# Largest particle that leaves no radial crack

## The problem

**Lecturer:** A hard particle is trapped between a soft finishing pad and a model wafer of single-crystal silicon. Find the largest particle radius $R_c$ that leaves no radial crack beyond the contact edge. Then find the crack left by a particle of radius 8 µm.

All material data are assumed, so the answers belong to the model:

| Quantity | Assumed value |
|---|---|
| Wafer hardness $H$ (mean contact pressure) | 12 GPa |
| Wafer toughness $K_{Ic}$, one value for all crack planes | 0.9 MPa m$^{1/2}$ |
| Crack coefficient $\chi$ | 0.06 |
| Pad plane-strain modulus $E^*=E/(1-\nu^2)$ | 10 MPa |

The particle is rigid. It shows the pad a spherical cap of radius $R$ and the wafer a sharp corner, and under load it stands $2R$ above the wafer surface. The load is normal and quasi-static. A half-penny crack of radius $c$, centred on the contact, has

$$K=\frac{\chi P}{c^{3/2}}.$$

Starter flaws have $c=a$, the plastic contact radius, and a crack grows while $K>K_{Ic}$.

## The solution

**Student:** Why a sharp corner? You could have used a sphere.

**Lecturer:** The corner justifies a contact pressure that does not depend on load. An ideal cone has no length of its own, so in a wafer without a material length scale the mean pressure is the same at every load. We take the contact to be plastic and this pressure to be the hardness $H$:

$$P=\pi a^2H.$$

**Student:** Then a bigger particle spreads its load over a bigger area at the same pressure. Why should it crack anything?

**Lecturer:** Put $c=a$ into the crack law:

$$K(a)=\frac{\chi\,\pi a^2H}{a^{3/2}}=\chi\pi H\sqrt a.$$

The pressure stays fixed, but $K$ grows with the square root of the contact radius. Setting $K(a)=K_{Ic}$ gives

$$a_c=\left(\frac{K_{Ic}}{\chi\pi H}\right)^2=\left(\frac{0.9\ \mathrm{MPa\,m^{1/2}}}{0.06\,\pi\times 12\ \mathrm{GPa}}\right)^2.$$

The pressure units cancel and the square of m$^{1/2}$ is a length: $a_c=$ 158 nm. The load there is $P_c=\pi a_c^2H=$ 0.945 mN.

**Student:** That is a contact radius. You promised a particle radius.

**Lecturer:** The pad links them. Treat it as an elastic half-space whose undisturbed surface lies on the wafer plane. The particle then indents it by $\delta=2R$. Hertz's law for a rigid sphere gives

$$P=\tfrac43E^*\sqrt R\,\delta^{3/2}=\beta E^*R^2,\qquad \beta=\frac{8\sqrt2}{3}=3.77.$$

**Student:** I object. Hertz's contact radius is $\sqrt{R\delta}=\sqrt2\,R$, which is wider than the particle. His law requires a contact much smaller than $R$.

**Lecturer:** The objection is correct. We therefore adopt this $\beta$ as a premise, an extrapolation of Hertz's law. The form $P\propto E^*R^2$ has firmer ground: for a linear elastic pad with fixed Poisson's ratio and a fixed particle shape, $R$ is the one length in the problem. Now equate the two expressions for the load:

$$\pi a^2H=\beta E^*R^2\quad\Rightarrow\quad R=a\sqrt{\frac{\pi H}{\beta E^*}}.$$

With $a=a_c$,

$$\boxed{R_c=\frac{K_{Ic}^2}{\chi^2(\pi H)^{3/2}\sqrt{\beta E^*}}}$$

The units are $\mathrm{Pa^2\,m}/(\mathrm{Pa^{3/2}\,Pa^{1/2}})=\mathrm m$. Numerically,

$$R_c=158\ \mathrm{nm}\times\sqrt{\frac{\pi\times 12\ \mathrm{GPa}}{3.77\times 10\ \mathrm{MPa}}}=5.01\ \mathrm{µm}.$$

**Student:** And if your $\beta$ is wrong by a factor of two?

**Lecturer:** $R_c$ varies as $\beta^{-1/2}$. Doubling $\beta$ divides the radius by $\sqrt2$, to 3.54 µm.

**Student:** Couldn't I just lower the polishing pressure instead?

**Lecturer:** Not in this model. The pad surface lies on the wafer plane, which fixes the indentation at $2R$, and the polishing pressure does not enter $P$. A softer pad does help: a quarter of $E^*$ doubles $R_c$.

**Student:** Fine. But above $R_c$, what stops the crack from running through the wafer?

**Lecturer:** At fixed load,

$$\frac{dK}{dc}=-\frac{3\chi P}{2c^{5/2}}<0.$$

Growth lowers $K$, so the crack stops when $K=K_{Ic}$:

$$c=\left(\frac{\chi P}{K_{Ic}}\right)^{2/3}=a\left(\frac{R}{R_c}\right)^{1/3}.$$

The second form follows because $c\propto P^{2/3}\propto R^{4/3}$, $a\propto R$, and $c=a$ at $R=R_c$.

The contact radius $a$ is compared with the radius $c$ at which $K=K_{Ic}$, both plotted against the particle radius $R$ for $H=$ 12 GPa, $K_{Ic}=$ 0.9 MPa m$^{1/2}$, $\chi=$ 0.06 and $E^*=$ 10 MPa. Below $R_c$ the curve for $c$ lies under that for $a$, so the starter flaws at the contact edge do not grow. Above $R_c$ it lies higher, and the widening gap is the length of crack beyond the contact edge.

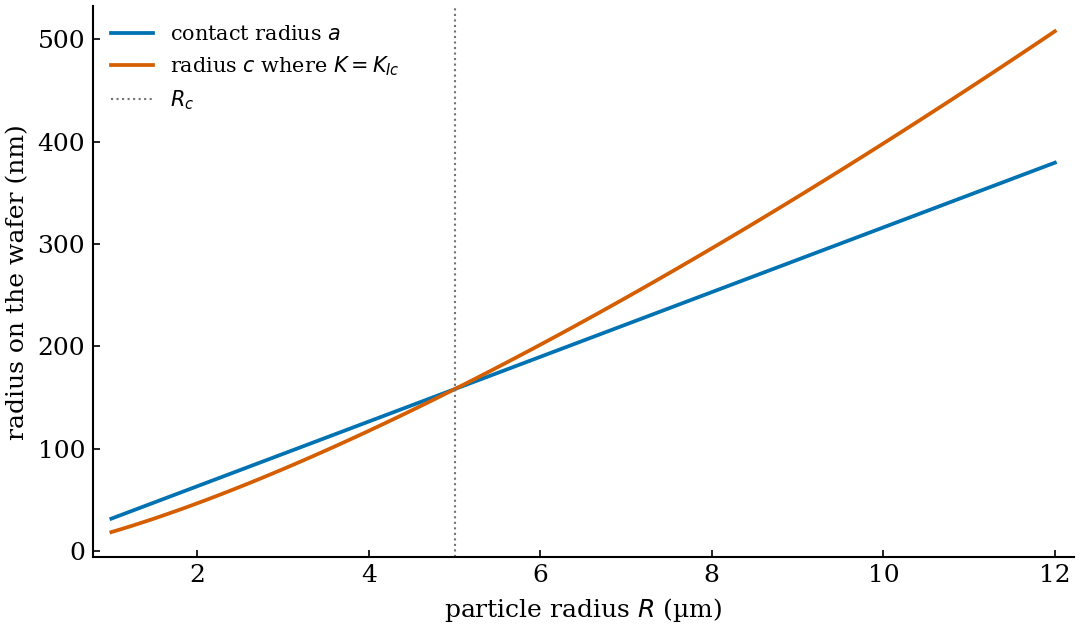

For $R=$ 8 µm, which exceeds $R_c$, the load is $P=\beta E^*R^2=$ 2.41 mN and the contact radius is $a=\sqrt{P/(\pi H)}=$ 253 nm. Hence

$$c=253\ \mathrm{nm}\times\left(\frac{8\ \mathrm{µm}}{5.01\ \mathrm{µm}}\right)^{1/3}=296\ \mathrm{nm}.$$

**Student:** So the crack reaches 42.8 nm past the contact edge, while a particle at $R_c$ leaves $c=a$ and nothing beyond it.

**Lecturer:** Yes. Under these premises the largest radius that leaves no radial crack beyond the contact edge is $R_c=$ 5.01 µm, a diameter of 10.0 µm.